# Klopman–Ohno lattice sums: logarithmic divergence and the point-charge limit

## 1. Premises and conventions

Charges are pure numbers, in units of the elementary charge $e$, and $\kappa=e^2/(4\pi\varepsilon_0)$. Energies are per cell. The symbol $O(L^{-k})$ stands for a quantity bounded by a constant times $L^{-k}$ at large $L$, with structure, charges and atomic parameters held fixed.

**P1 (crystal).** The crystal is periodic in three dimensions, with lattice vectors $\mathbf n$ and cell volume $V$. The cell holds finitely many atoms $A$ at positions $\mathbf r_A$. No two atoms of the crystal coincide. The largest distance between two atoms of one cell is $r_{\mathrm m}$.

**P2 (charges).** Atom $A$ has core charge $Z_A$ and a spherical valence population $P_A$. Its net charge $q_A=Z_A-P_A$ is the same in every cell. The cell is neutral and has no dipole moment:

$$\sum_A q_A=0,\qquad \sum_A q_A\mathbf r_A=0. \tag{1}$$

**P3 (integrals).** The monopole integral between two atoms at distance $R$ has the Klopman–Ohno form of MNDO-type models,

$$\gamma_{AB}(R)=\frac{\kappa}{\sqrt{R^2+s_{AB}^2}},\qquad s_{AB}=\rho_A+\rho_B. \tag{2}$$

The length $\rho_A>0$ belongs to the element. It is fixed by requiring that $\gamma_{AA}(0)$ equal the one-centre repulsion integral $g_A$:

$$\rho_A=\frac{\kappa}{2g_A}. \tag{3}$$

The same $\gamma_{AB}$ serves for electron–electron, electron–core and core–core terms. The monopole energy of a pair is then

$$(P_AP_B-P_AZ_B-Z_AP_B+Z_AZ_B)\,\gamma_{AB}=q_Aq_B\,\gamma_{AB}.$$

The energy studied here is the sum of these pair terms. Exchange, resonance, higher atomic multipoles and short-range core corrections are not part of it.

**P4 (summation).** A reference cell interacts with all whole cells whose lattice vectors lie within the summation radius $L$:

$$E(L)=\frac12\sum_{|\mathbf n|\le L}\;{\sum_{A,B}}'\,q_Aq_B\,\gamma_{AB}(|\mathbf x|),\qquad \mathbf x=\mathbf n+\mathbf r_B-\mathbf r_A. \tag{4}$$

The prime omits $\mathbf x=0$, that is $A=B$ with $\mathbf n=0$. The factor $\frac12$ shares each pair energy between its two atoms. An energy per cell of the infinite crystal exists if $E(L)$ has a finite limit for $L\to\infty$.

## 2. The integral at large distance

Put $u=s_{AB}^2/R^2$, so that $\gamma_{AB}=(\kappa/R)(1+u)^{-1/2}$. Taylor's theorem with the Lagrange remainder gives, for every $u>0$,

$$(1+u)^{-1/2}=1-\frac u2+\frac38\,u^2(1+\xi)^{-5/2},\qquad 0<\xi<u.$$

The factor $(1+\xi)^{-5/2}$ lies between 0 and 1. The deviation from the point-charge interaction is therefore

$$\Delta_{AB}(R)\equiv\gamma_{AB}(R)-\frac{\kappa}{R}=-\frac{\kappa s_{AB}^2}{2R^3}+h_{AB}(R), \tag{5}$$

$$0\le h_{AB}(R)\le\frac{3\kappa s_{AB}^4}{8R^5}.$$

The bound holds at every $R>0$, so (5) may be used for near and far neighbours alike. It splits (4) into three sums, with terms of order $R^{-1}$, $R^{-3}$ and $R^{-5}$.

## 3. Lattice sums of inverse powers

### Counting points

Fix $A$ and $B$. The vectors $\mathbf x$ form a shifted copy of the lattice, with one point per volume $V$. Let $N(r)$ be the number of them with $0<|\mathbf x|\le r$.

Attach to each point a cell that contains it, so that the cells are translates of one another and fill space. Let $d$ be their diameter. The cells of the points with $|\mathbf x|\le r$ lie inside the ball of radius $r+d$. For $r>d$ they also cover the ball of radius $r-d$, because each place in that ball belongs to a cell whose point is at most $d$ away. The number of these points thus lies between

$$\frac{4\pi}{3}\,\frac{(r-d)^3}{V}\qquad\text{and}\qquad\frac{4\pi}{3}\,\frac{(r+d)^3}{V}.$$

Omitting $\mathbf x=0$ changes the count by at most one. Hence

$$N(r)=\frac{4\pi}{3}\,\frac{r^3}{V}+\nu(r),\qquad |\nu(r)|\le c\,r^2, \tag{6}$$

with a constant $c$. Choose a fixed length $\ell$ below the shortest interatomic distance. Then $N(r)=0$ for $r\le\ell$, and $N$ is bounded on bounded intervals, so a large enough $c$ makes (6) valid for all $r>0$.

### Powers above three

For $p>3$ write $|\mathbf x|^{-p}=p\int_{|\mathbf x|}^\infty r^{-p-1}\,dr$ and sum over the points beyond $L$. At a given $r>L$ the number of contributing points is $N(r)-N(L)\le N(r)$, so

$$\sum_{|\mathbf x|>L}|\mathbf x|^{-p}\le p\int_L^\infty\frac{N(r)}{r^{p+1}}\,dr=O(L^{3-p}). \tag{7}$$

These sums converge absolutely.

### The third power

For a point inside the radius $L$,

$$|\mathbf x|^{-3}=L^{-3}+3\int_{|\mathbf x|}^L r^{-4}\,dr.$$

Summation over the points gives

$$S_{AB}(L)\equiv\sum_{0<|\mathbf x|\le L}|\mathbf x|^{-3}=\frac{N(L)}{L^3}+3\int_\ell^L\frac{N(r)}{r^4}\,dr.$$

Insert (6):

$$S_{AB}(L)=\frac{4\pi}{3}\,\frac1V+\frac{\nu(L)}{L^3}+\frac{4\pi}{V}\ln\frac L\ell+3\int_\ell^L\frac{\nu(r)}{r^4}\,dr.$$

The last integrand is bounded by $c/r^2$, so its integral converges as $L\to\infty$. Extending it to infinity changes the last term by at most $3c/L$, and $|\nu(L)|/L^3\le c/L$. Therefore

$$S_{AB}(L)=\frac{4\pi}{V}\ln\frac L\ell+c_{AB}+O(L^{-1}), \tag{8}$$

$$c_{AB}=\frac{4\pi}{3}\,\frac{1}{V}+3\int_\ell^\infty\frac{\nu(r)}{r^4}\,dr.$$

The positions of the atoms enter through the constant $c_{AB}$. The coefficient of the logarithm is $4\pi/V$ for every pair $A,B$.

## 4. The point-charge part converges

Write $E(L)=E_{\mathrm{pc}}(L)+\Delta E(L)$, where $E_{\mathrm{pc}}(L)$ is (4) with $\kappa/R$ in place of $\gamma_{AB}$, and $\Delta E(L)$ is (4) with $\Delta_{AB}$. The point-charge interaction of the reference cell with the cell at $\mathbf n$ is

$$W(\mathbf n)=\kappa\sum_{A,B}\frac{q_Aq_B}{|\mathbf n+\mathbf r_B-\mathbf r_A|}.$$

For $|\mathbf n|>2r_{\mathrm m}$ expand in powers of $\mathbf r_B-\mathbf r_A$. The term of order $k$ is a derivative of $1/|\mathbf n|$, of size $|\mathbf n|^{-k-1}$, times the sum of $q_Aq_B$ with $k$ components of $\mathbf r_B-\mathbf r_A$. Multiplied out, this sum consists of products of two charge moments of the cell, of orders $j$ and $k-j$.

For $k\le3$ one of the two orders is 0 or 1, and that moment vanishes by (1). So $W(\mathbf n)=O(|\mathbf n|^{-5})$, and (7) gives

$$E_{\mathrm{pc}}(L)=E_{\mathrm{pc}}+O(L^{-2}). \tag{9}$$

The limit $E_{\mathrm{pc}}$ is the Madelung energy. For a neutral cell without dipole moment it is given by Ewald's formula,

$$E_{\mathrm{pc}}=\frac\kappa2\sum_{\mathbf n}{\sum_{A,B}}'q_Aq_B\frac{\operatorname{erfc}(\eta|\mathbf x|)}{|\mathbf x|}+\frac{2\pi\kappa}{V}\sum_{\mathbf G\ne0}\frac{|\sigma(\mathbf G)|^2}{G^2}\,e^{-G^2/4\eta^2}-\frac{\kappa\eta}{\sqrt\pi}\sum_Aq_A^2. \tag{10}$$

Here $\mathbf G$ runs over the reciprocal lattice, $\sigma(\mathbf G)=\sum_Aq_Ae^{i\mathbf G\cdot\mathbf r_A}$, and the value is independent of the splitting parameter $\eta>0$. By (9), any divergence of $E(L)$ lies in $\Delta E(L)$.

## 5. The logarithmic divergence

### Step 1: cut by pair distance

Define the sum of deviations over all pairs within a distance $L$:

$$X(L)=\frac12\sum_{A,B}q_Aq_B\sum_{0<|\mathbf x|\le L}\Delta_{AB}(|\mathbf x|). \tag{11}$$

The lengths $|\mathbf x|$ and $|\mathbf n|$ differ by at most $r_{\mathrm m}$. A term that belongs to one of $\Delta E(L)$ and $X(L)$ but not to the other thus has $L-r_{\mathrm m}<|\mathbf x|\le L+r_{\mathrm m}$. By (6) this shell holds $O(L^2)$ points, and by (5) each contributes $O(L^{-3})$. Hence

$$\Delta E(L)=X(L)+O(L^{-1}).$$

### Step 2: insert the lattice sums

By (5) and the definition of $S_{AB}$,

$$X(L)=-\frac\kappa4\sum_{A,B}q_Aq_B\,s_{AB}^2\,S_{AB}(L)+\frac12\sum_{A,B}q_Aq_B\sum_{0<|\mathbf x|\le L}h_{AB}(|\mathbf x|).$$

By (7) with $p=5$, the second sum tends to a constant $H$ with an error $O(L^{-2})$. With (8) in the first sum,

$$X(L)=C-\frac{\pi\kappa}{V}\Big(\sum_{A,B}q_Aq_B\,s_{AB}^2\Big)\ln\frac L\ell+O(L^{-1}), \tag{12}$$

where $C=H-\frac\kappa4\sum_{A,B}q_Aq_B\,s_{AB}^2\,c_{AB}$ does not depend on $L$.

### Step 3: use neutrality

Define the two moments

$$D=\sum_Aq_A\rho_A,\qquad M=\sum_Aq_A\rho_A^2.$$

Expand $s_{AB}^2=\rho_A^2+2\rho_A\rho_B+\rho_B^2$ and sum over $B$. The term $\rho_A^2$ multiplies the total charge and drops out:

$$\sum_Bq_B\,s_{AB}^2=2\rho_AD+M. \tag{13}$$

Multiply by $q_A$ and sum over $A$. Now $M$ multiplies the total charge and drops out:

$$\sum_{A,B}q_Aq_B\,s_{AB}^2=2D^2. \tag{14}$$

Neutrality removes the two squares in $s_{AB}^2$. It leaves the cross term $2\rho_A\rho_B$, whose double sum factorises into a square.

### Result

Insert (14) in (12) and add (9). Under P1–P4,

$$\boxed{E(L)=E_{\mathrm{pc}}+C-K\ln\frac L\ell+O(L^{-1}),\qquad K=\frac{2\pi\kappa}{V}\Big(\sum_Aq_A\rho_A\Big)^2} \tag{15}$$

Since $D$ is a length and $\kappa$ an energy times a length, $K$ is an energy. A change of $\ell$ is absorbed in $C$. The vanishing dipole moment was used for (9); the logarithm in $\Delta E(L)$ follows from neutrality without it.

## 6. Consequences

**Sign.** $K$ is a positive factor times a square. If $D\ne0$, then $E(L)\to-\infty$, and the model has no energy per cell. At large $L$ each tenfold increase of the radius lowers $E$ by $K\ln10$.

**Crystals affected.** If all atoms share one value of $\rho$, then $D=\rho\sum_Aq_A=0$ and the sum converges. In a binary compound let the atoms of element 1 carry the total charge $Q$ per cell, and those of element 2 the charge $-Q$. Then

$$D=Q(\rho_1-\rho_2). \tag{16}$$

In a binary compound the sum therefore diverges if $Q\ne0$ and the two one-centre integrals differ.

**Size of the cell.** A supercell of $m$ cells has the moment $mD$ and the volume $mV$, hence the coefficient $mK$. The divergence per formula unit is unchanged.

**Dimension.** For a chain or a layer, the counting argument that led to (6) gives $N(r)=O(r)$ or $N(r)=O(r^2)$. The integral $\int^\infty N(r)\,r^{-4}\,dr$ is then finite, and the sum of the $\Delta_{AB}$ converges absolutely. The logarithm arises from periodicity in three dimensions.

**Orbital levels.** Because $q_A=Z_A-P_A$, the monopole energy contributes to the diagonal Fock elements of atom $A$ the amount

$$\epsilon_A=\frac{\partial E}{\partial P_A}=-\sum_{|\mathbf n|\le L}{\sum_B}'q_B\,\gamma_{AB}(|\mathbf x|).$$

By (5), (8) and (13), its $R^{-3}$ part is

$$\frac{2\pi\kappa}{V}(2\rho_AD+M)\ln\frac L\ell+O(1).$$

The term with $M$ is common to all atoms and cancels in a difference of levels. The point-charge potential of a distant cell obeying (1) is $O(|\mathbf n|^{-3})$. Its difference between two sites of the reference cell is $O(|\mathbf n|^{-4})$, which is summable by (7), as are the terms $h_{AB}$. Therefore

$$\epsilon_A-\epsilon_B=\frac{4\pi\kappa D}{V}(\rho_A-\rho_B)\ln\frac L\ell+O(1). \tag{17}$$

For $D\ne0$ the levels of atoms with different $\rho$ move apart without bound. No choice of the zero of energy removes this.

**Variational charges.** Let $q_A=q\,z_A$, with fixed $z_A$ that obey (1) and $D_1=\sum_Az_A\rho_A\ne0$. Let $q$ range over a closed interval. Add to $E$ any energy $U_0(q)$ that is independent of $L$ and has a bounded second derivative there. Since $E$ is proportional to $q^2$, (15) gives

$$\frac{d^2(U_0+E)}{dq^2}=-\frac{4\pi\kappa D_1^2}{V}\ln\frac L\ell+O(1).$$

For large enough $L$ this is negative throughout the interval. The total energy is then concave, and its minimum lies at an end of the allowed range of charge transfer.

**Pressure.** Dilate the crystal uniformly at fixed $q_A$ and $\rho_A$, keeping the same set of cells in (4). Every distance scales as $V^{1/3}$, so $dR/dV=\frac{1}{3}\,R/V$ and

$$p=-\frac{dE}{dV}=-\frac1{6V}\sum_{|\mathbf n|\le L}{\sum_{A,B}}'q_Aq_B\,R\,\frac{d\gamma_{AB}}{dR}\bigg|_{R=|\mathbf x|}.$$

From (2),

$$R\,\frac{d\gamma_{AB}}{dR}=-\frac\kappa R(1+u)^{-3/2}=-\frac\kappa R+\frac{3\kappa s_{AB}^2}{2R^3}+O(R^{-5}).$$

The first and last terms give convergent sums, by (9) and (7). The middle term is minus three times the $R^{-3}$ term of (5), whose contribution to the energy is $-K\ln(L/\ell)+O(1)$. Hence

$$p=-\frac KV\ln\frac L\ell+O(1). \tag{18}$$

At any fixed volume and with $D\ne0$, the monopole energy exerts a contracting stress that grows without bound with $L$.

## 7. Removing the divergence

### The condition on the tail

Replace (2) by any integral with the long-range form

$$\gamma_{AB}(R)=\frac\kappa R-\frac{\kappa\,b_{AB}}{R^3}+O(R^{-5}),\qquad b_{AB}=b_{BA}.$$

Steps 1 and 2 of Section 5 apply unchanged, with $b_{AB}$ in place of $s_{AB}^2/2$. The coefficient of $-\ln(L/\ell)$ becomes

$$K=\frac{2\pi\kappa}{V}\sum_{A,B}q_Aq_B\,b_{AB}.$$

It vanishes for all neutral sets of charges if and only if

$$b_{AB}=\tfrac12(b_{AA}+b_{BB})\quad\text{for all }A,B. \tag{19}$$

Necessity: the charges $q_A=1$, $q_B=-1$, with all others zero, give the double sum $b_{AA}+b_{BB}-2b_{AB}$. Sufficiency: under (19) the double sum equals $\big(\sum_Aq_Ab_{AA}\big)\big(\sum_Bq_B\big)=0$.

The Klopman–Ohno form has $b_{AB}=\frac12(\rho_A+\rho_B)^2$, for which

$$b_{AA}+b_{BB}-2b_{AB}=(\rho_A-\rho_B)^2.$$

It violates (19) for every pair with different $\rho$. Two ways to satisfy (19) follow.

1. Take $s_{AB}^2=2(\rho_A^2+\rho_B^2)$ in the square root of (2). Then $b_{AB}=\rho_A^2+\rho_B^2$, and (3) still holds. The integrals between atoms with different $\rho$ change at every distance.
2. Let the integral pass into $\kappa/R$ beyond a finite radius. Then $b_{AB}=0$ for all pairs. This is the point-charge limit.

The point-charge limit is thus sufficient for convergence, and the first construction shows that it is not necessary.

### The switched integral

Choose a switching radius $R_c$ and define

$$\tilde\gamma_{AB}(R)=\frac\kappa R+w\!\left(\frac R{R_c}\right)\Delta_{AB}(R),\qquad w(y)=\begin{cases}(1-y^4)^2,&0\le y\le1,\\0,&y>1.\end{cases} \tag{20}$$

This choice has three properties.

- For $R\ge R_c$ the integral equals $\kappa/R$.
- Since $w(1)=w'(1)=0$, the pair energy and the force are continuous at $R_c$.
- For $R\to0$, $1-w$ is of order $R^4$ and $\Delta_{AB}$ of order $R^{-1}$. So $\tilde\gamma_{AB}-\gamma_{AB}=-(1-w)\Delta_{AB}$ vanishes as $R^3$, and the one-centre condition (3) is kept.

Use (20) in (4). Once $L>R_c+r_{\mathrm m}$, every pair with $w\ne0$ is included, and the sum of deviations no longer changes with $L$. By (9) the limit $L\to\infty$ exists:

$$\tilde E=E_{\mathrm{pc}}+\delta(R_c),\qquad \delta(R_c)=\frac12\sum_{A,B}q_Aq_B\sum_{0<|\mathbf x|<R_c}w\!\left(\frac{|\mathbf x|}{R_c}\right)\Delta_{AB}(|\mathbf x|). \tag{21}$$

The energy per cell is the Madelung energy (10) plus a finite sum.

### Dependence on the switching radius

For $y\le1$, $w(y)=\int_y^1[-w'(t)]\,dt$, with $-w'(t)=8t^3(1-t^4)$. A pair at distance $R$ is counted in $X(tR_c)$ when $t\ge R/R_c$. The smooth sum is therefore an average of sharply cut sums:

$$\delta(R_c)=\int_0^1 8t^3(1-t^4)\,X(tR_c)\,dt.$$

By (12) and (14), $X(L)=C-K\ln(L/\ell)+\zeta(L)$ with $|\zeta(L)|\le c'/L$ at large $L$. On a bounded interval both $X(L)$ and $L\ln(L/\ell)$ are bounded, so a large enough $c'$ makes the bound valid for all $L>0$. The integrals needed are

$$\int_0^1 8t^3(1-t^4)\,dt=1,\qquad \int_0^1 8t^3(1-t^4)\ln t\,dt=-\frac38,\qquad \int_0^1 8t^2(1-t^4)\,dt=\frac{32}{21}.$$

The first two give the constant and the logarithm. The third bounds the contribution of $\zeta$ by $32c'/(21R_c)$. Hence

$$\tilde E=E_{\mathrm{pc}}+C-K\left(\ln\frac{R_c}{\ell}-\frac38\right)+O(R_c^{-1}). \tag{22}$$

Comparison with (15) shows that, up to $O(R_c^{-1})$, switching gives the energy of the unswitched sum stopped at $L=e^{-3/8}R_c$. For $D\ne0$ the switched energy has no limit as $R_c\to\infty$. The radius $R_c$ and the function $w$ are therefore parameters of the model, on the same footing as the $\rho_A$.

### Doubling the radius

By (22), $\delta(2R_c)-\delta(R_c)\to-K\ln2$. Define the continuum counterpart of this step by keeping the smooth part of (6), that is, by replacing the sum over points with $\int4\pi r^2\,dr/V$:

$$J(R_c)=\frac{2\pi}{V}\sum_{A,B}q_Aq_B\int_0^{2R_c}r^2\left[w\!\left(\frac r{2R_c}\right)-w\!\left(\frac r{R_c}\right)\right]\Delta_{AB}(r)\,dr. \tag{23}$$

For the $R^{-3}$ term of (5), the radial integral is Frullani's integral,

$$\int_0^\infty\frac{w(y/2)-w(y)}{y}\,dy=w(0)\ln2=\ln2,$$

and with (14) this term contributes $-K\ln2$ at every $R_c$. The contribution of $h_{AB}$ is bounded by a constant times $R_c^{-2}\int_0^2y^{-3}[w(y/2)-w(y)]\,dy$. This integral is finite because the bracket is of order $y^4$ at small $y$. So

$$J(R_c)=-K\ln2+O(R_c^{-2}). \tag{24}$$

## 8. Numerical illustration: fluorite CaF₂

### Model

The lattice is face-centred cubic with $a=$ 5.466 Å (compiled value, Råsander 2015). The primitive cell has $V=a^3/4=$ 40.8 Å³. Place Ca at the origin with charge $2q$, and two F atoms at $\pm\frac a4(1,1,1)$ with charge $-q$ each. This cell satisfies (1).

The assumed parameters of the model are $q=$ 1, $g_{\mathrm{Ca}}=$ 6 eV and $g_{\mathrm F}=$ 16 eV. All energies, level shifts and pressures computed below belong to this model. Equation (3) gives $\rho_{\mathrm{Ca}}=$ 1.20 Å and $\rho_{\mathrm F}=$ 0.450 Å. By (16), $D=2q(\rho_{\mathrm{Ca}}-\rho_{\mathrm F})=$ 1.50 Å, and (15) gives

$$K=\frac{32\pi\kappa q^2(\rho_{\mathrm{Ca}}-\rho_{\mathrm F})^2}{a^3},$$

which is 4.99 eV per formula unit.

For (10), the reciprocal vectors are $\mathbf G=\frac{2\pi}{a}(i,j,k)$ with integers all even or all odd, and $\sigma=2q\left[1-\cos\frac\pi2(i+j+k)\right]$. The Madelung energy is $E_{\mathrm{pc}}=$ -30.66 eV per formula unit.

### Unswitched sum

At large $L$, each tenfold increase of the summation radius has three effects.

- By (15), the energy falls by $K\ln10=$ 11.5 eV per formula unit, which is 0.37 times $|E_{\mathrm{pc}}|$.
- By (17), the Ca levels rise relative to the F levels by $(K/q)\ln10=$ 11.5 eV. This is 0.97 times the indirect band gap of 11.8 eV (compiled value, Cadelano 2011).
- By (18), the pressure falls by $(K/V)\ln10=$ 45.1 GPa. This is 0.54 times the bulk modulus $(C_{11}+2C_{12})/3=$ 84 GPa, formed from $C_{11}=$ 164 GPa and $C_{12}=$ 44 GPa (compiled values, Råsander 2015).

### Switched sum

With integers $i,j,k$, the interatomic vectors are:

- Ca–Ca: $\frac a2(i,j,k)$ with $i+j+k$ even;
- F–F: $\frac a2(i,j,k)$ without restriction;
- Ca–F: $\frac a2\left(i+\frac12,\,j+\frac12,\,k+\frac12\right)$.

The Ca atom contributes $\frac12(2q)^2=2q^2$ times the first sum. The two F atoms contribute $2\cdot\frac12q^2=q^2$ times the second. The Ca–F pairs are counted once from Ca and once from F, which gives $2\cdot\frac12(2q)(-q)=-2q^2$ times the third. With $f_{AB}(R)=w(R/R_c)\,\Delta_{AB}(R)$ and the zero vector omitted, (21) becomes

$$\delta(R_c)=q^2\left[2\sum_{\text{Ca–Ca}}f_{\mathrm{CaCa}}+\sum_{\text{F–F}}f_{\mathrm{FF}}-2\sum_{\text{Ca–F}}f_{\mathrm{CaF}}\right].$$

Direct summation gives, per formula unit:

| $R_c$ | $R_c$ (Å) | $\delta$ (eV) | $\tilde E$ (eV) |
|---|---|---|---|
| $a$ | 5.47 | 9.14 | -21.51 |
| $2a$ | 10.93 | 7.33 | -23.33 |
| $4a$ | 21.86 | 4.31 | -26.34 |

Each entry is finite, and the energy falls as $R_c$ grows. The step from $a$ to $2a$ is -1.81 eV, and the step from $2a$ to $4a$ is -3.01 eV. The continuum steps (23) are:

| $R_c$ | $J(R_c)$ (eV) | $J(R_c)/(-K\ln2)$ |
|---|---|---|
| $a$ | -2.10 | 0.609 |
| $2a$ | -3.01 | 0.871 |
| $4a$ | -3.33 | 0.964 |
| $8a$ | -3.42 | 0.991 |
| $32a$ | -3.45 | 0.999 |

The lattice step from $2a$ to $4a$ differs from $J(2a)$ by 0.2 %. The $R^{-3}$ terms of that lattice step add up to -3.45 eV, which differs by 0.2 % from $-K\ln2=$ -3.46 eV; the rest comes from the terms $h_{AB}$. In accordance with (24), $J$ approaches $-K\ln2$. The switched model thus has a finite energy at every $R_c$, and at large $R_c$ each doubling of the switching radius lowers it by 3.46 eV per formula unit.

The switching radius $R_c$ is varied in the figure, which shows the continuum step $J(R_c)$ and the two lattice steps $\delta(2R_c)-\delta(R_c)$ at fixed $a=$ 5.466 Å, $q=$ 1, $g_{\mathrm{Ca}}=$ 6 eV and $g_{\mathrm F}=$ 16 eV. The lattice step lies above the curve at $R_c=a$ and almost on it at $R_c=2a$. The curve levels off at $-K\ln2$ rather than at zero, so the switched energy does not converge as $R_c$ grows.

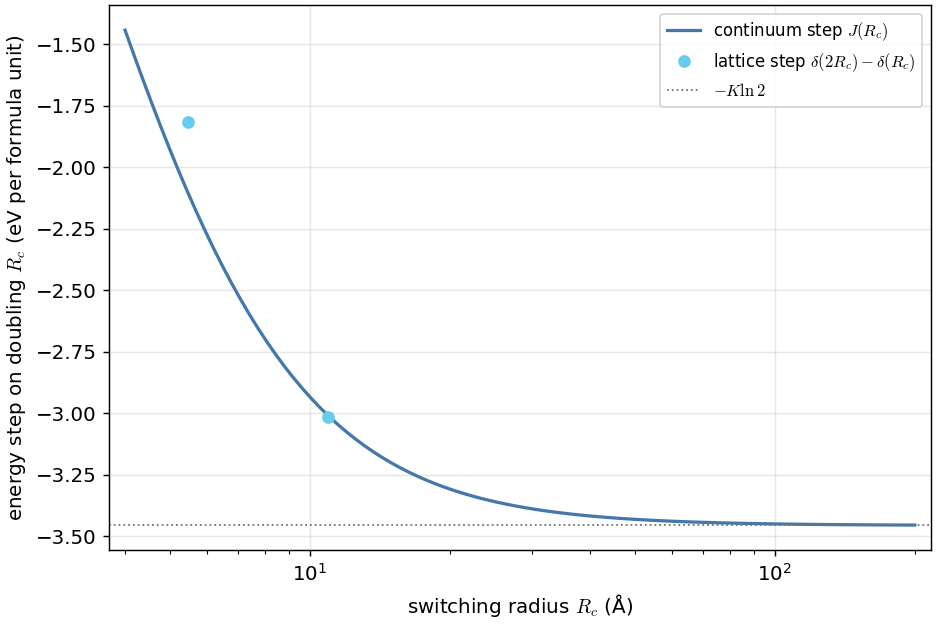

